Critical nucleus of silicon deposited from SiHCl₃ and H₂: limits and scaling

1. Premises and conventions

The model has one reaction, written for one mole of diamond-cubic solid:

SiHCl₃(g) + H₂(g) → Si(s) + 3 HCl(g).

The gases are ideal and form a reservoir that one nucleus does not deplete. Flat bulk silicon has unit activity. With standard pressure p°, the reaction quotient is

Q = p(HCl)³/[p(SiHCl₃) p(H₂) p°].

The reaction Gibbs energy is RT ln(Q/K), where K is the equilibrium constant. Define the supersaturation S = K/Q and its logarithm L = ln S. Depositing one mole of bulk solid then lowers the Gibbs energy by RTL.

The nucleus is a rigid sphere of molar volume Vm with an isotropic, size-independent surface energy γ. Its number of atoms n is treated as continuous, and we restrict the results to critical nuclei of at least one atom.

The conditions are T = 1350 K, total pressure P = p° = 100 kPa, and a feed of H₂ with SiHCl₃ mole fraction y = 0.05. We assume the round values γ = 1.2 J/m², Vm = 12 cm³/mol and K = 0.03. The numerical results therefore belong to this model of silicon.

2. Radius and barrier

Forming a sphere of radius r from the gas costs

ΔG(r) = −(4π/3) r³ RTL/Vm + 4πr²γ.   (1)

For S ≤ 1 this increases at every radius, and there is no critical nucleus. For S > 1, setting dΔG/dr = 0 locates a maximum:

r* = 2γVm/(RT ln S),   (2)

ΔG* = 16πγ³Vm²/[3(RT ln S)²] = (4π/3)γr*².   (3)

ΔG* is an energy per nucleus. We write W = ΔG*/(kT), with k Boltzmann's constant. In terms of x = r/r*, equation (1) becomes ΔG/ΔG* = 3x² − 2x³, so the parameters set the height and width of the curve without changing its shape.

3. Dimensional analysis

Let v be the volume per atom, Vm divided by Avogadro's constant, and let r₁ = (3v/4π)^(1/3) be the radius of a one-atom sphere. The quantities γ, v and kT involve two dimensions, energy and length, so they form one independent dimensionless group:

θ = 4πr₁²γ/(kT).

Since n = (r/r₁)³, equation (1) reads ΔG/(kT) = −nL + θn^(2/3). Its maximum lies at

n* = (2θ/3L)³,   W = 4θ³/(27L²) = n*L/2,   r* = ℓ/L,   (4)

where ℓ = 2γVm/(RT) = 2θr₁/3. At fixed S and T, the radius scales as γVm, the barrier as γ³Vm², and the atom count as γ³Vm². The model has r₁ = 0.168 nm, ℓ = 2.57 nm and θ = 22.9.

Equation (4) contains two crossovers. The nucleus shrinks to one atom at L₁ = 2θ/3, where W = θ/3. The barrier falls to kT at L₂ = 2(θ/3)^(3/2). Their ratio is L₂/L₁ = √(θ/3).

For θ < 3, the barrier reaches kT while the nucleus still holds more than one atom. For θ > 3, the one-atom limit comes first. Our model is in the second regime: L₁ = 15.3 and L₂ = 42.1, and the barrier at the one-atom limit is 7.63 kT.

4. Small and large supersaturation

Near equilibrium put S = 1 + σ. Expanding L = σ − σ²/2 + … gives

r* = (ℓ/σ)[1 + σ/2 + O(σ²)],

W = [4θ³/(27σ²)][1 + σ + O(σ²)].

The radius diverges as 1/σ and the barrier as 1/σ². The first correction to W equals the leading term at σ = 1, so we take S = 2 as the crossover out of this regime.

At large S the dependence is logarithmic. Multiplying S by m multiplies W by (1 + ln m/L)⁻², which is 1 − 2 ln m/L to first order when |ln m| ≪ L. Halving r* requires squaring S.

In both regimes, differentiating (4) gives ∂W/∂L = −n*. Each gas enters L with its stoichiometric coefficient, so at fixed temperature and fixed other partial pressures

∂W/∂ln p(SiHCl₃) = ∂W/∂ln p(H₂) = −n*,   ∂W/∂ln p(HCl) = 3n*.

At fixed mole fractions these add to ∂W/∂ln P = n*: compressing the mixture raises the barrier.

5. Small and large conversion

Let a fraction ξ of the SiHCl₃ have reacted, with y < 1/2. One mole of feed then leaves y(1 − ξ) moles of SiHCl₃, 1 − y − yξ of H₂ and 3yξ of HCl, a total of 1 + yξ. Hence

Q = 27y²ξ³(P/p°)/[(1 − ξ)(1 − y − yξ)(1 + yξ)].   (5)

Its logarithmic slope,

c(ξ) = 3/ξ + 1/(1 − ξ) + y/(1 − y − yξ) − y/(1 + yξ),

is positive, because the first term exceeds the last. Q thus rises from zero to infinity and equals K at a single conversion, ξₑ = 0.567. Just below it, L ≈ c(ξₑ)(ξₑ − ξ) with c(ξₑ) = 7.61, so W diverges as (ξₑ − ξ)⁻². The crossover S = 2 lies at ξ = 0.479.

For small ξ, expanding the logarithm of (5) gives

L = 3 ln(ξ₀/ξ) − [1 + y²/(1 − y)]ξ + O(ξ²),

with ξ₀³ = K(1 − y)p°/(27y²P), or ξ₀ = 0.750. The radius falls as 1/ln(ξ₀/ξ) and reaches r₁ at ξ ≈ ξ₀ exp(−2θ/9) = 0.00464. The HCl-free feed, for which Q = 0, lies outside the range n* ≥ 1.

Between these limits, equations (4) and (5) give:

ξ | S | r* (nm) | n* | W
0.03 | 1.52 × 10⁴ | 0.267 | 3.98 | 19.2
0.1 | 380 | 0.432 | 16.9 | 50.3
0.3 | 10.9 | 1.07 | 259 | 310
0.5 | 1.69 | 4.91 | 2.50 × 10⁴ | 6510

We take ξ = 0.3, where L = 2.39, as the working point below.

The full barrier from (4) and (5) is compared with its two limiting forms, obtained from L ≈ 3 ln(ξ₀/ξ) and L ≈ c(ξₑ)(ξₑ − ξ), as a function of conversion at T = 1350 K, P = 100 kPa and y = 0.05. The small-conversion form lies below the full curve and misses the divergence at ξₑ = 0.567, while the near-equilibrium form lies above it and follows it closely beyond the crossover S = 2. At the working point, ξ = 0.3, neither limit is accurate and the full expression is needed.

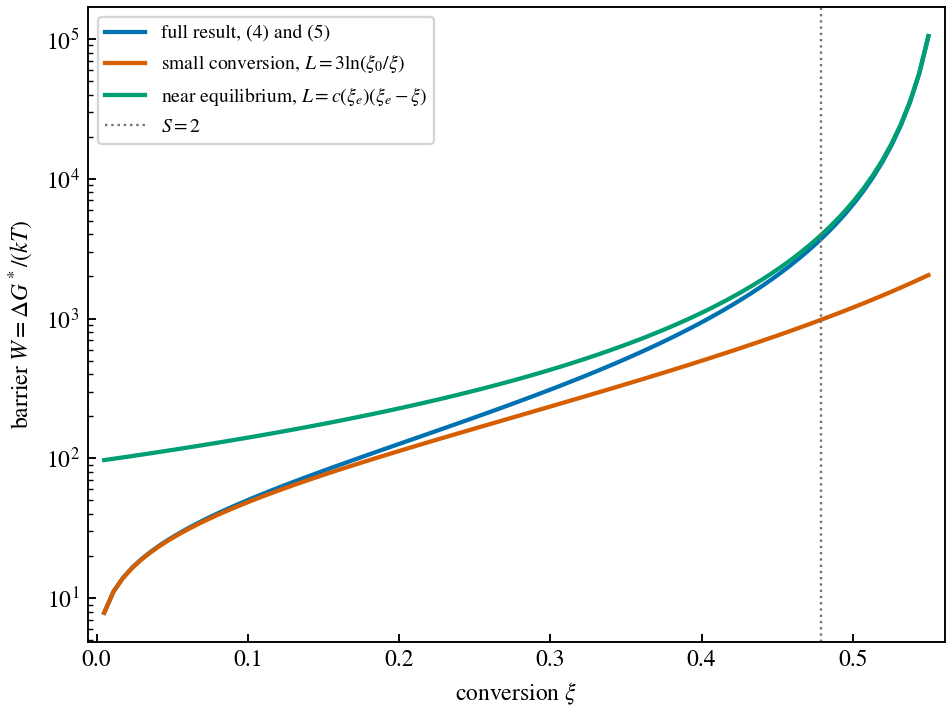

6. Temperature

Hold the partial pressures, γ and Vm fixed. The van 't Hoff equation gives dL/d ln T = h, where h = ΔH°/(RT) and ΔH° is the standard reaction enthalpy. Since W ∝ T⁻³L⁻²,

d ln W/d ln T = −3 − 2h/L.

For L ≪ 2|h|/3 the shift of the equilibrium constant dominates. For L ≫ 2|h|/3 the factor T⁻³ dominates, and 2h/L is the correction. An assumed ΔH° = 200 kJ/mol puts the crossover at L = 11.9. The working point lies below it, with d ln W/d ln T = −17.9, so heating lowers the barrier.

7. Small and large contact angle

Replace the sphere by a spherical cap of curvature radius r on a flat, rigid substrate, with no line energy. By Young's law, covering unit area of substrate changes the energy by −γ cos φ, where φ is the contact angle. The surface terms sum to

γ[2πr²(1 − cos φ) − πr² sin²φ cos φ] = 4πr²γf,

f(φ) = (2 − 3 cos φ + cos³φ)/4.

The cap's volume is (4π/3)r³f. Both terms of (1) acquire the factor f, so r* is unchanged while n* and W are multiplied by f.

For small φ in radians, f = (3φ⁴/16)[1 − φ²/3 + O(φ⁴)]. The identity f(π − φ) = 1 − f(φ) gives the opposite limit, f ≈ 1 − 3(π − φ)⁴/16, and puts the crossover f = 1/2 at φ = π/2. At the working point the critical cap shrinks to one atom at φ = 22.0°, which is the smallest angle within our premises.

8. Finite stiffness

Return to the free sphere and allow a uniform linear strain ε, with r and γ referred to the unstrained state. Take linear elasticity with bulk modulus B and a constant isotropic surface stress τ. The area changes by the fraction 2ε and the elastic energy density is 9Bε²/2, so (1) gains

8πr²τε + 6πr³Bε².

This is least at ε = −2τ/(3Br), where it equals −8πγδr with δ = τ²/(3Bγ). The new dimensionless group is d = δ/r*, with r* and ΔG* keeping their rigid values (2) and (3). Then

ΔG/ΔG* = 3x² − 2x³ − 6dx.

The maximum moves to x = [1 + √(1 − 4d)]/2. For small d the critical radius is r* − δ to first order, and the barrier is

ΔG*[1 − 6d + 3d² + O(d³)].

Relaxation lowers the barrier for either sign of τ. The maximum disappears at d = 1/4, that is, at r* = 4δ.

For a cubic crystal B = (C₁₁ + 2C₁₂)/3. The compiled silicon values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018, temperature not stated) give B = 97.8 GPa. We assume that this modulus holds at 1350 K and assume τ = 1 N/m, which gives δ = 0.00284 nm.

The first-order reduction 6d is 1.6% at the working point. It grows in proportion to L and reaches 10% at the one-atom limit. Because 4δ is smaller than r₁, the maximum survives throughout the range n* ≥ 1.